# Longitudinal stress in a tall fin: a wrong relaxation and its repair

A fin occupies $|x|<w/2$, $y>0$, has traction-free sidewalls, and is taken as infinitely tall and infinitely long in $z$. It is isotropic and linearly elastic, with strains independent of $z$ and bounded far from the base. It is coherent with a thick substrate that keeps its own lattice constant along $z$. The elastic strain at the base is therefore $e_{zz}=\varepsilon_0=(a_\text{sub}-a_\text{fin})/a_\text{fin}$. Tension is positive.

We model an InGaAs fin on InP with $w$ = 50 nm, assuming Young's modulus $E$ = 80 GPa, Poisson's ratio $\nu$ = 0.3 and misfit $\varepsilon_0$ = −0.01. All stresses below are the model's.

## The wrong attempt

1. A blanket film has $e_{xx}=e_{zz}=\varepsilon_0$ and $\sigma_{yy}=0$, so its in-plane stress is $\sigma_0=E\varepsilon_0/(1-\nu)$ = -1143 MPa.
2. In the fin, the transverse stresses decay with the Saint-Venant envelope $\exp(-\kappa y)$, where $\kappa=4.21/w$ (derived below).
3. **(Wrong)** The longitudinal stress does likewise: $\sigma_{zz}=\sigma_0\exp(-\kappa y)$.

This leaves −16.9 MPa at $y=w$ and predicts an unstressed upper fin.

## The symptom

If all stresses vanish high up, $e_{zz}$ falls from $\varepsilon_0$ to zero. Each 1000 nm of base would then carry an upper fin 10 nm longer than itself. Strain compatibility forbids this:

$$\frac{\partial^2 e_{zz}}{\partial y^2}+\frac{\partial^2 e_{yy}}{\partial z^2}=2\frac{\partial^2 e_{yz}}{\partial y\,\partial z}.$$

The $z$ derivatives vanish, so $e_{zz}$ is linear in $y$. Being bounded, it equals $\varepsilon_0$ at every height.

## The faulty line

Step 3 misapplies Saint-Venant's principle, which concerns tractions with zero net force and moment. The base tractions $\sigma_{yy}$ and $\sigma_{xy}$ qualify, because the fin above carries no external load. But $\sigma_{zz}$ exerts no traction on the base plane: it is sustained by the length constraint.

## The mended derivation

With $e_{zz}$ constant, the transverse stresses follow from a biharmonic Airy function $\phi$:

$$\sigma_{xx}=\partial_y^2\phi,\qquad \sigma_{yy}=\partial_x^2\phi,\qquad \sigma_{xy}=-\partial_x\partial_y\phi.$$

Mirror symmetry selects modes even in $s=x/w$:

$$\phi=\mathrm{Re}\left[g(s)\exp(-qy/w)\right],\qquad g=A\cos qs+Bs\sin qs.$$

Free sidewalls require $g(1/2)=g'(1/2)=0$. The determinant of these two equations for $A$ and $B$ is $(\sin q+q)/2$, so

$$\sin q+q=0.$$

The roots with the smallest positive real part are $q=4.21\pm2.25\,i$. Far from the base, the transverse stresses thus vary as

$$\exp(-4.21\,y/w)\cos(2.25\,y/w+\delta),$$

with amplitude and phase $\delta$ set by the component, the position $x$ and the joint to the substrate. The decay length is 11.9 nm and the oscillation period is 140 nm.

Hooke's law, $Ee_{zz}=\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy})$, now gives

$$\boxed{\sigma_{zz}=E\varepsilon_0+\nu(\sigma_{xx}+\sigma_{yy})}$$

The second term decays, leaving the uniaxial plateau $E\varepsilon_0=(1-\nu)\sigma_0$.

## The size of the error

| Height (nm) | Transverse envelope (%) | Wrong $\sigma_{zz}$ (MPa) | Plateau of $\sigma_{zz}$ (MPa) |
|---|---|---|---|
| 50 | 1.48 | −16.9 | −800 |
| 100 | 0.0219 | −0.251 | −800 |

One width up, the attempt gives 2.1% of the plateau. Far from the base it misses the entire 800 MPa of longitudinal compression, which is 70% of the blanket stress.

The plot below compares the wrong $\sigma_{zz}$ with the correct plateau as a function of height, for $w$ = 50 nm, $E$ = 80 GPa, $\nu$ = 0.3 and $\varepsilon_0$ = −0.01. The attempt starts at the blanket value of -1143 MPa and falls toward zero with a decay length of 11.9 nm, whereas the true stress settles at −800 MPa. Near the base the true stress also contains the decaying term $\nu(\sigma_{xx}+\sigma_{yy})$, which depends on the joint to the substrate and is not drawn.

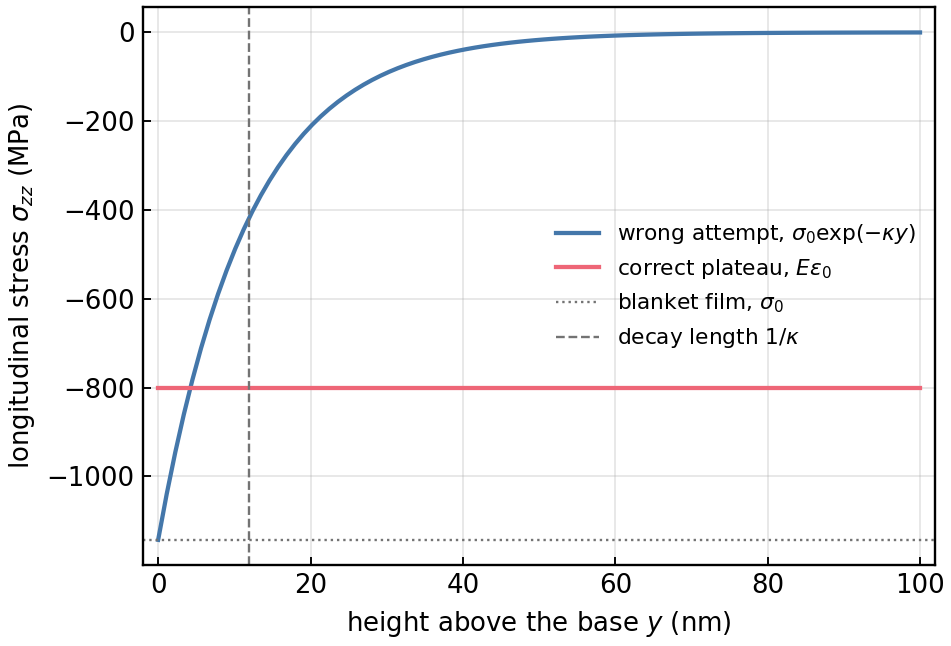

